# What changes the activation–diffusion trade-off in a spike anneal?

A model of boron-implanted silicon has two thermally driven processes: activation, with an assumed energy $E_a=$ 5 eV, and boron diffusion, with an assumed energy $E_d=$ 3.5 eV. Their rates are $A_i\exp(-E_i/kT)$ with constant $A_i$ and absolute temperature $T$ (0 °C is 273.15 K). The wafer heats linearly from $T_0$ to a peak $T_p$ and at once cools linearly back to $T_0$. The ramp rates $r_u$ and $r_d$ are both counted positive.

The budget $B_i$ is the time integral of rate $i$. Since $dt=dT/r$ in magnitude on each ramp,

$$B_i=A_i\left(\frac1{r_u}+\frac1{r_d}\right)\int_{T_0}^{T_p}e^{-E_i/kT}\,dT .$$

The figure of merit is $S=B_a/B_d$, activation per unit of diffusion. The starting point is a peak of 1000 °C.

**Pause and predict.** Does $S$ rise, fall or stay put in each case?

1. Both ramp rates double, at the same peak.
2. The peak rises to 1100 °C, at the same ramp rates.
3. The peak rises to 1100 °C, and both ramps are sped up by a common factor $m$ that keeps $B_d$ unchanged.

## Reason first

**Change 1.** The ramp bracket is common to both budgets. Doubling the rates halves each budget, so $S$ stays put.

**Change 2.** A hotter peak favours the process with the larger energy. Here that is activation, so $S$ rises.

**Change 3.** Combine the first two answers: the hotter peak raises $S$, and the faster ramps leave it alone. With $B_d$ fixed, the whole rise in $S$ appears as extra activation.

## Now find the size

Before reading on, decide which part of the ramp dominates the integral.

It is the part next to the peak. Put $T=T_p-\theta$ and expand $1/T\approx 1/T_p+\theta/T_p^2$. For $kT_p\ll E_i$ and $T_p-T_0\gg kT_p^2/E_i$, the integral over $\theta$ can be extended to infinity, which gives to leading order

$$B_i\approx A_i\left(\frac1{r_u}+\frac1{r_d}\right)\frac{kT_p^2}{E_i}\,e^{-E_i/kT_p}.$$

Dividing the two budgets,

$$S\approx\frac{A_a}{A_d}\,\frac{E_d}{E_a}\,\exp\left[-\frac{E_a-E_d}{kT_p}\right].$$

The ramp rates and the factor $T_p^2$ have cancelled. Let $T_1$ and $T_2$ be the lower and higher peaks. The unknown prefactors cancel as well when the two spikes are compared:

$$\frac{S_2}{S_1}=\exp\left[\frac{E_a-E_d}{k}\left(\frac1{T_1}-\frac1{T_2}\right)\right]=2.71.$$

At unchanged ramp rates, each budget grows by

$$\frac{B_{i,2}}{B_{i,1}}=\left(\frac{T_2}{T_1}\right)^2\exp\left[\frac{E_i}{k}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

For change 3, $m$ must equal this growth factor for diffusion.

The growth factors of $B_a$, $B_d$ and $S$ from these leading-order formulas are plotted on a logarithmic scale against the higher peak temperature $T_2$, with the lower peak held at 1000 °C, the ramp rates unchanged, $E_a=$ 5 eV and $E_d=$ 3.5 eV. Both budgets grow as the peak gets hotter, but activation grows faster, so $S$ rises too. The diffusion curve also gives the ramp factor $m$ that change 3 needs at each peak.

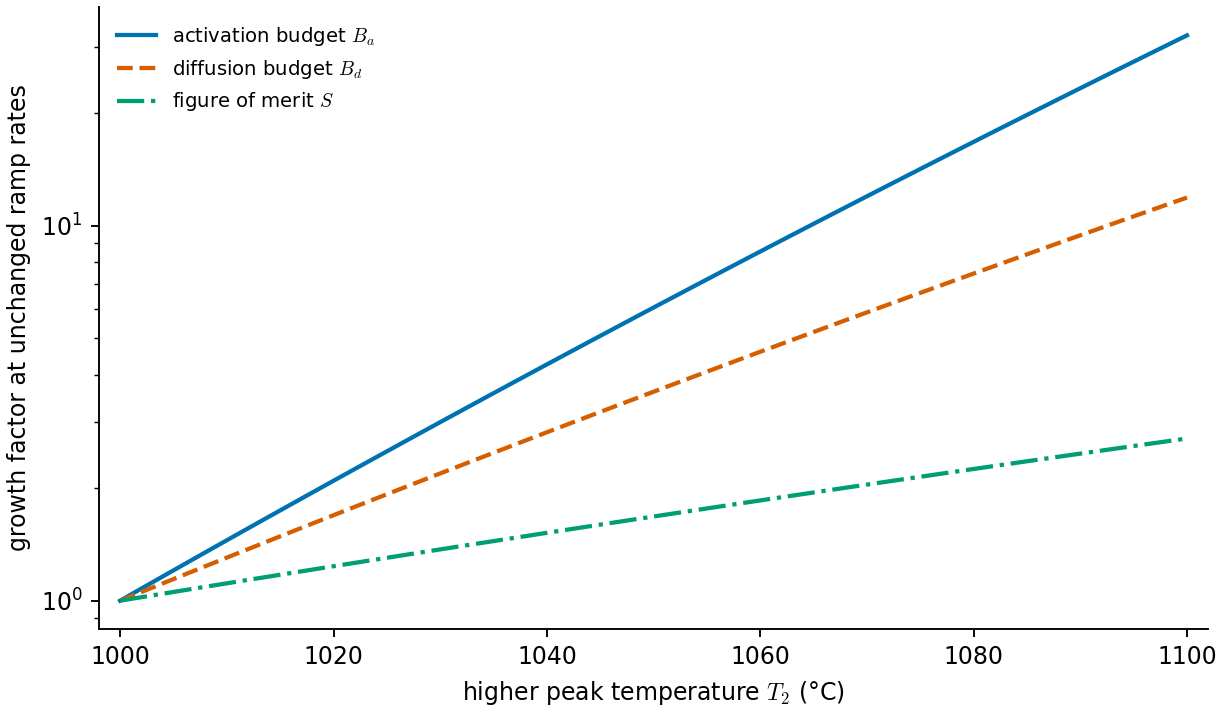

| Change | $B_a$ multiplied by | $B_d$ multiplied by | $S$ multiplied by |
|---|---:|---:|---:|
| 1. Ramps doubled | 1/2 | 1/2 | 1 |
| 2. Hotter peak | 32.1 | 11.9 | 2.71 |
| 3. Hotter peak, ramps times 11.9 | 2.71 | 1 | 2.71 |

**Check your prediction.** Numerical integration of the full rates, with $T_0$ set to 600 °C, gives $S_2/S_1=$ 2.71 and $m=$ 11.8.

Within this model, faster ramps leave $S$ unchanged at a given peak. They improve the trade-off by making room for a higher peak within the same diffusion budget.